# Sputter-limited arsenic concentration in germanium

## Problem

A beam of As$^+$ ions of energy 50 keV and current density $j$ = 0.1 A/m$^2$ falls at normal incidence on initially pure germanium. The **fluence** $\Phi$ is the number of ions delivered per unit area. The **retained dose** $Q$ is the number of arsenic atoms per unit area that remain in the target. The subscript A denotes the implanted arsenic and H the germanium host.

Describe the target by a model with four premises.

1. Every ion comes to rest in the target, and arsenic leaves by sputtering and by no other route.
2. Each ion ejects on average $S$ atoms, counting both species. This total yield is independent of composition and has the assumed value $S$ = 5.
3. An arsenic atom at the surface is ejected $r$ times as readily as a germanium atom at the surface, with the assumed constant value $r$ = 2.
4. The ions stop in a surface layer of constant thickness $d$, which ion mixing keeps uniform in composition. Pure germanium lies beneath it, and the total atomic density $n$ is the same everywhere. The assumed values are $d$ = 30 nm and $n$ = 4.4 × 10²² cm$^{-3}$.

The ion energy enters through the values assumed for $S$, $r$ and $d$. All numerical results are those of this model.

**(a)** Find the steady surface ratio of arsenic to germanium and the steady arsenic fraction. Compare with $r=1$.

**(b)** Show that the steady concentration is the upper limit of the implant, and find the limiting retained dose.

**(c)** Find the fluence, time and surface recession needed to reach 90 % of that limit.

**(d)** Decide whether retained doses $Q_1$ = 1.0 × 10¹⁶ cm$^{-2}$ and $Q_2$ = 2.0 × 10¹⁶ cm$^{-2}$ can be reached, and with what fluence.

## Solution

### Step 1. Divide the yield between the species

Let $c_A$ and $c_H$ be the surface concentrations, with $c_A+c_H=n$, and let $x=c_A/n$ be the arsenic fraction. The partial yields $Y_A$ and $Y_H$ are the numbers of arsenic and germanium atoms ejected per ion.

> **Predict.** When a fraction $x$ of the surface atoms is arsenic, what share of the ejected atoms is arsenic?

Premise 3 gives each arsenic atom the weight $r$ and each germanium atom the weight 1, while premise 2 fixes the sum:

$$\frac{Y_A}{Y_H}=r\,\frac{c_A}{c_H}=\frac{rx}{1-x},\qquad Y_A+Y_H=S. \tag{1}$$

Solving these two equations gives

$$Y_A=\frac{Srx}{1+(r-1)x},\qquad Y_H=\frac{S(1-x)}{1+(r-1)x}. \tag{2}$$

The arsenic share of the ejected atoms is $Y_A/S$. For $r>1$ and $0<x<1$ it exceeds $x$.

### Step 2. Impose the steady state

> **Predict.** How many arsenic atoms leave per ion once the retained dose has stopped changing? Does that number depend on $r$?

By premise 1, each ion adds one arsenic atom and removes $Y_A$ of them:

$$\frac{dQ}{d\Phi}=1-Y_A. \tag{3}$$

A steady state therefore requires $Y_A=1$, whatever the value of $r$. The rest of the yield is germanium, $Y_H=S-1$, which is positive for $S>1$. For $S<1$, equation (3) gives $dQ/d\Phi\ge 1-S>0$, and no steady state exists.

Inserting $Y_A=1$ and $Y_H=S-1$ into equation (1) gives the steady ratio and fraction:

$$\boxed{\frac{c_A}{c_H}=\frac{1}{r(S-1)},\qquad x_\infty=\frac{1}{1+r(S-1)}}\qquad (S>1). \tag{4}$$

This result for the surface rests on premises 1 to 3. For $r=1$ it reduces to $x_\infty=1/S$.

> **Predict.** Does $r>1$ put the steady surface fraction above or below $1/S$?

It puts it below. The ejected atoms have the arsenic fraction $1/S$ in any steady state, and for $r>1$ the surface is poorer in arsenic than the ejected atoms are.

**Answer (a).** With $S$ = 5, equation (4) gives:

| Quantity | $r$ = 2 | $r$ = 1 |
|---|---|---|
| Ratio $c_A/c_H$ | 0.125 | 0.250 |
| Fraction $x_\infty$ | 11.1 % | 20 % |
| Concentration $nx_\infty$ | 4.89 × 10²¹ cm$^{-3}$ | 8.80 × 10²¹ cm$^{-3}$ |

### Step 3. Follow the approach to the steady state

By premise 4 the mixed layer holds a fixed number of atoms per unit area,

$N=nd$ = (4.4 × 10²² cm$^{-3}$)(3.0 × 10⁻⁶ cm) = 1.32 × 10¹⁷ cm$^{-2}$.

> **Predict.** Each ion adds one atom to the layer and ejects $S$. What keeps $N$ constant, and does it bring in any arsenic?

The lower boundary of the layer advances into the substrate and takes in $S-1$ germanium atoms per ion. No arsenic enters that way, so equation (3) holds with $Q=Nx$. Substituting equation (2),

$$N\frac{dx}{d\Phi}=\frac{1-[1+r(S-1)]x}{1+(r-1)x}=\frac{1-x/x_\infty}{1+(r-1)x}. \tag{5}$$

The denominator is positive for $r>0$ and $0\le x\le 1$. Starting from zero, $x$ therefore rises as long as it is below $x_\infty$.

> **Predict.** Does $x$ reach $x_\infty$ at a finite fluence?

Define the degree of saturation $u=x/x_\infty$ and the constant $b=(r-1)x_\infty$. Separating the variables in equation (5) gives

$$d\Phi=Nx_\infty\,\frac{1+bu}{1-u}\,du=Nx_\infty\left(\frac{1+b}{1-u}-b\right)du.$$

Integrate from $u=0$ at $\Phi=0$, and write $Q_\infty=Nx_\infty$:

$$\Phi=Q_\infty\left[-(1+b)\ln(1-u)-bu\right]. \tag{6}$$

The coefficient $1+b=rSx_\infty$ is positive, so $\Phi$ diverges as $u\to1$. No finite fluence brings the layer to $x_\infty$ or beyond it. For $r=1$, $b$ vanishes and equation (6) inverts to $x=(1-e^{-S\Phi/N})/S$.

**Answer (b).** In the uniform layer the concentration rises toward the upper limit 4.89 × 10²¹ cm$^{-3}$. The limiting retained dose is

$Q_\infty=Nx_\infty$ = (1.32 × 10¹⁷ cm$^{-2}$)(0.111) = 1.47 × 10¹⁶ cm$^{-2}$.

### Step 4. Convert to fluence, time and recession

Here $b$ = 0.111. At $u$ = 0.9 the square bracket in equation (6) equals 2.46, so

$\Phi$ = (1.47 × 10¹⁶ cm$^{-2}$)(2.46) = 3.61 × 10¹⁶ cm$^{-2}$.

Each ion carries one elementary charge $e$, so the ion flux is $J=j/e$ = 6.24 × 10¹³ cm$^{-2}$ s$^{-1}$. The time is

$t=\Phi/J$ = (3.61 × 10¹⁶ cm$^{-2}$)/(6.24 × 10¹³ cm$^{-2}$ s$^{-1}$) = 578 s.

> **Predict.** Is the surface recession proportional to $S$ or to $S-1$?

The target loses a net $S-1$ atoms per ion, each of volume $1/n$. The surface recedes by

$\Delta z=(S-1)\Phi/n$ = 4 × (3.61 × 10¹⁶ cm$^{-2}$)/(4.4 × 10²² cm$^{-3}$) = 3.28 × 10⁻⁶ cm.

**Answer (c).** The fluence is 3.61 × 10¹⁶ cm$^{-2}$, delivered in 578 s, and the surface recedes by 32.8 nm.

### Step 5. Set the fluence for a required dose

> **Predict.** As the implant proceeds, what happens to the retained share $Q/\Phi$ of the delivered ions?

Equation (2) gives $dY_A/dx=Sr/[1+(r-1)x]^2>0$. The net gain per ion, $1-Y_A$, thus falls as $x$ rises, and so does its average over the implant, $Q/\Phi$. Equation (6) with $Q=uQ_\infty$ gives:

| $u$ | $\Phi$ (cm$^{-2}$) | $Q$ (cm$^{-2}$) | $Q/\Phi$ |
|---|---|---|---|
| 0.25 | 4.28 × 10¹⁵ | 3.67 × 10¹⁵ | 0.857 |
| 0.5 | 1.05 × 10¹⁶ | 7.33 × 10¹⁵ | 0.700 |
| 0.9 | 3.61 × 10¹⁶ | 1.32 × 10¹⁶ | 0.366 |
| 0.99 | 7.34 × 10¹⁶ | 1.45 × 10¹⁶ | 0.198 |

> **Predict.** With which quantity must a required dose be compared before equation (6) is used?

It must be compared with $Q_\infty$, because equation (6) requires $u=Q/Q_\infty<1$. The first dose has $u$ = 0.682, and the second has $u$ = 1.36.

**Answer (d).** The dose $Q_1$ is reached at $\Phi$ = 1.76 × 10¹⁶ cm$^{-2}$, which is 1.76 times the dose retained. The dose $Q_2$ exceeds $Q_\infty$ and is reached at no fluence. At the same $S$ and $N$, reaching it would require $N/[1+r(S-1)]>Q_2$, that is,

$r<(N/Q_2-1)/(S-1)$ = 1.40.

The value $r=1$ meets this condition, with $Q_\infty=N/S$ = 2.64 × 10¹⁶ cm$^{-2}$. In this model it is the preferential ejection of arsenic that puts $Q_2$ out of reach.

The plot below shows the retained dose against fluence from equation (6) for three values of $r$, with $S$ = 5 and $N$ = 1.32 × 10¹⁷ cm$^{-2}$ held fixed. All three curves start with the same slope, but the one for $r$ = 2 passes $Q_1$ and levels off at $Q_\infty$ = 1.47 × 10¹⁶ cm$^{-2}$, short of $Q_2$. The curve for the borderline value $r$ = 1.4 approaches $Q_2$ without reaching it, while the curve for $r=1$ crosses it at a finite fluence.

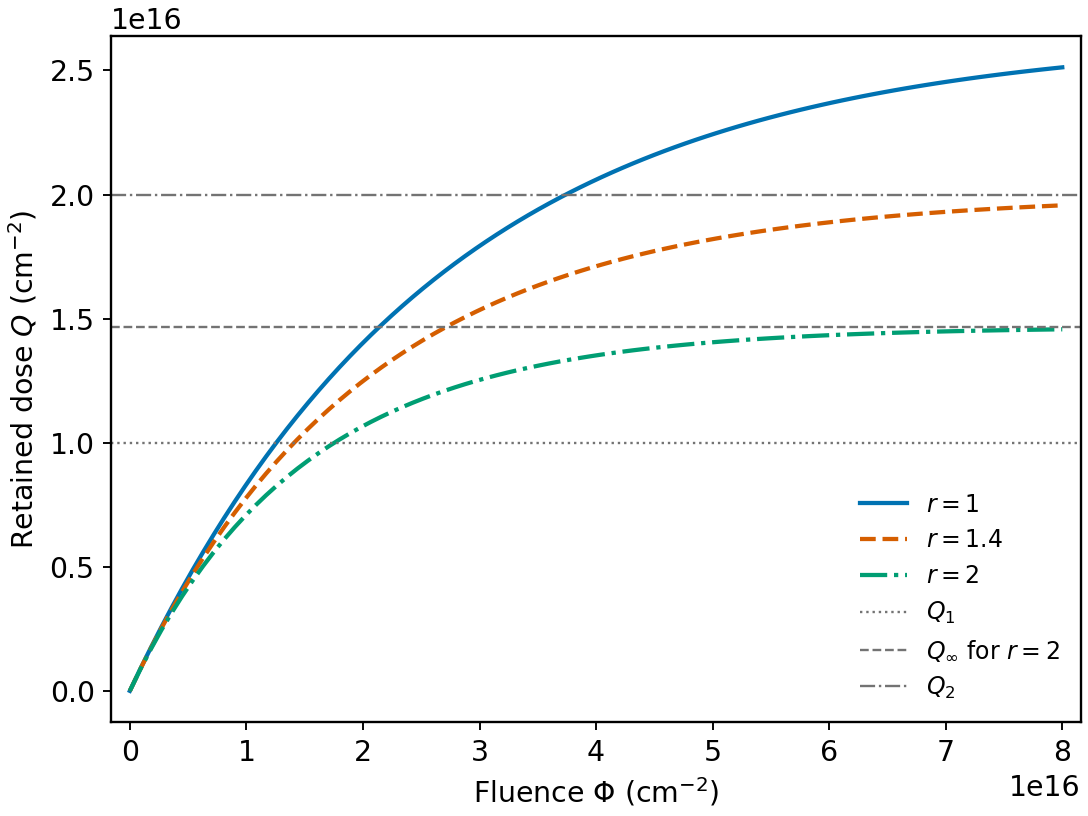

